# Step-response delay of the square-law CMOS inverter

An inverter's output falls because its n-channel transistor discharges the load capacitance. The task is to find the time from an abrupt rise of the input to the moment when the output has fallen to half the supply voltage. The transistor changes its operating region on the way, so the discharge has two stages.

## 1. Premises and conventions

Let $V(t)$ be the output voltage measured from ground, $V_{DD}$ the supply voltage and $V_T$ the threshold voltage of the n-channel transistor. The derivation uses these premises.

1. **Input.** The input jumps from $0$ to $V_{DD}$ at $t=0$ and stays there. Before the jump the output has settled at $V_{DD}$.
2. **Load.** A constant capacitance $C$ connects the output to ground. It is the total capacitance of the output node, and no capacitance couples the input to the output. The output voltage is therefore continuous at $t=0$, so $V(0)=V_{DD}$.
3. **Pull-up transistor.** The p-channel transistor is an enhancement device that carries no current at zero gate-source voltage.
4. **Pull-down transistor.** The n-channel source and body are grounded, and $V_T$ is constant with $0<V_T<V_{DD}/2$. The drain current follows the terminal voltages without delay.

Define the gate overdrive after the step as

$$U=V_{DD}-V_T .$$

The square law for the n-channel drain current, taken positive from drain to source, is then

$$
I(V)=\begin{cases}
\dfrac{k}{2}U^2, & V\ge U \quad\text{(saturation)}\\
k\left(UV-\dfrac{V^2}{2}\right), & 0\le V\le U \quad\text{(triode region)}
\end{cases}
$$

Here $k>0$ is the transconductance parameter, in amperes per volt squared. At $V=U$ both branches give $kU^2/2$, so the current is continuous.

The **fall delay** $t_d$ is defined by $V(t_d)=V_{DD}/2$.

## 2. The equation for the output

**Pause and predict.** After the step, which transistors carry current?

Only the n-channel transistor does. The gate and source of the p-channel transistor are both at $V_{DD}$, so its gate-source voltage is zero and premise 3 makes its current zero. The n-channel current must come from the capacitor:

$$C\frac{dV}{dt}=-I(V).$$

Since $I(V)>0$ for every $V>0$, the output falls steadily through the interval from $V_{DD}$ to $V_{DD}/2$. Each voltage in that interval is reached once, and separating the variables gives

$$t_d=\int_{V_{DD}/2}^{V_{DD}}\frac{C\,dV}{I(V)} .$$

**Pause and predict.** Where must this integral be split?

The current law changes form at $V=U=V_{DD}-V_T$. The premise $V_T<V_{DD}/2$ gives $U>V_{DD}/2$, and $V_T>0$ gives $U<V_{DD}$. The boundary therefore lies inside the integration interval, and $t_d=t_1+t_2$, with $t_1$ spent in saturation and $t_2$ in the triode region.

## 3. First stage: saturation

From $V_{DD}$ down to $U$, the current is constant. The voltage drop is $V_{DD}-U=V_T$.

**Pause and predict.** What is the time needed to remove the charge $CV_T$ at the current $kU^2/2$?

Dividing charge by current gives

$$t_1=\frac{CV_T}{kU^2/2}=\frac{2CV_T}{kU^2}.$$

During this stage the output is a straight line in time, $V(t)=V_{DD}-kU^2t/(2C)$.

## 4. Second stage: triode region

From $U$ down to $V_{DD}/2$, the current depends on $V$:

$$t_2=\frac{C}{k}\int_{V_{DD}/2}^{U}\frac{dV}{UV-V^2/2}
=\frac{C}{k}\int_{V_{DD}/2}^{U}\frac{2\,dV}{V(2U-V)} .$$

**Pause and predict.** How can the integrand be separated into two simple fractions?

Adding $1/V$ and $1/(2U-V)$ produces the numerator $2U$. Hence

$$\frac{2}{V(2U-V)}=\frac{1}{U}\left(\frac{1}{V}+\frac{1}{2U-V}\right).$$

On the integration interval both $V$ and $2U-V$ are positive, so an antiderivative is

$$\frac{1}{U}\ln\frac{V}{2U-V}.$$

At the upper limit $V=U$ the logarithm is $\ln 1=0$. Subtracting the value at the lower limit reverses the fraction inside the logarithm:

$$t_2=\frac{C}{kU}\ln\frac{2U-V_{DD}/2}{V_{DD}/2}
=\frac{C}{kU}\ln\left(\frac{4U}{V_{DD}}-1\right).$$

Because $U>V_{DD}/2$, the argument of the logarithm exceeds $1$, and $t_2$ is positive as required.

The same integration, stopped at a general voltage $V$, gives the waveform. With $\tau=C/(kU)$,

$$\frac{t-t_1}{\tau}=\ln\frac{2U-V}{V}
\quad\Longrightarrow\quad
V(t)=\frac{2U}{1+e^{(t-t_1)/\tau}},\qquad t\ge t_1 .$$

At $t=t_1$ this gives $V=U$, which joins the second stage to the first.

## 5. The delay

Adding $t_1$ and $t_2$ and restoring $U=V_{DD}-V_T$ gives

$$\boxed{\,t_d=\frac{C}{k(V_{DD}-V_T)}\left[\frac{2V_T}{V_{DD}-V_T}+\ln\left(\frac{4(V_{DD}-V_T)}{V_{DD}}-1\right)\right]\,}$$

for $0<V_T<V_{DD}/2$. The bracket is dimensionless. The prefactor $\tau$ has units of farads divided by amperes per volt, which are seconds.

## 6. Test the result before using it

**Pause and predict.** With $C$, $k$ and $V_{DD}$ fixed, does a higher threshold lengthen or shorten the delay?

It lengthens the delay. A higher $V_T$ means a smaller $U$. At fixed $V$, the derivative $\partial I/\partial U$ is $kU$ in saturation and $kV$ in the triode region. Both are positive, so a smaller $U$ lowers the current at every voltage in the integral and raises $t_d$.

The two ends of the threshold range give simple values:

- As $V_T\to0$, the saturation stage vanishes and $t_d\to C\ln 3/(kV_{DD})$.
- As $V_T\to V_{DD}/2$, the triode stage vanishes and $t_d\to 4C/(kV_{DD})$.

**Pause and predict.** Suppose the saturation current were used all the way to $V_{DD}/2$. Would the estimate be too short or too long?

The charge to remove is $CV_{DD}/2$, so this estimate is

$$t_{\text{sat}}=\frac{CV_{DD}/2}{kU^2/2}=\frac{CV_{DD}}{kU^2}.$$

In the triode region the saturation expression exceeds the actual current by

$$\frac{k}{2}U^2-k\left(UV-\frac{V^2}{2}\right)=\frac{k}{2}(U-V)^2,$$

which is positive for $V<U$. The estimate discharges the load too quickly, so $t_{\text{sat}}<t_d$. This inequality gives a check on any numerical value of the delay.

## 7. Numerical illustration

Consider a model silicon CMOS inverter with a supply of 5 V, a gate length $L$ of 2 μm and a load of 100 fF. Its n-channel transistor has an assumed threshold of 1 V, an assumed width $W$ of 4 μm and an assumed process transconductance $k'$ of 50 μA/V². The transconductance parameter is defined by $k=k'W/L$.

**Pause and predict.** Which stage takes longer? Compute the two terms in the bracket before reading on.

The steps are:

1. The transconductance parameter is $k$ = 100 μA/V².
2. The overdrive is $U$ = 4 V. It lies above half the supply, 2.50 V, so the two-stage formula applies.
3. The time scale is $\tau=C/(kU)$ = 0.250 ns.
4. The saturation term $2V_T/U$ is 0.500, and the logarithmic term is 0.788. The triode stage is the longer one.

| Quantity | Value (ns) |
|---|---|
| Saturation stage, $t_1$ | 0.125 |
| Triode stage, $t_2$ | 0.197 |
| Fall delay, $t_d$ | 0.322 |
| Saturation-current estimate, $t_{\text{sat}}$ | 0.312 |

The estimate $t_{\text{sat}}$ is below $t_d$, as the inequality requires. Inserting $t_d$ into the triode waveform returns an output of 2.50 V, which is half the supply. For these assumed transistor parameters, the model inverter's fall delay is **0.322 ns**.

The threshold voltage $V_T$ is varied in the plot of $t_d$, $t_1$ and $t_2$, with $V_{DD}$ = 5 V, $C$ = 100 fF and $k$ = 100 μA/V² held fixed. The fall delay lengthens as the threshold rises, because the saturation stage grows by more than the triode stage shrinks. Above the example's threshold the two stage curves cross, and beyond the crossing the saturation stage is the longer one.

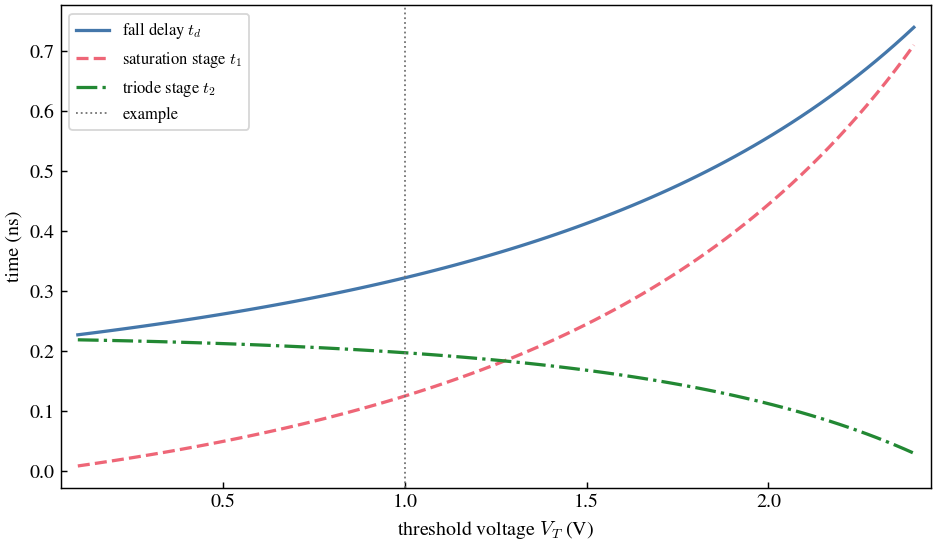

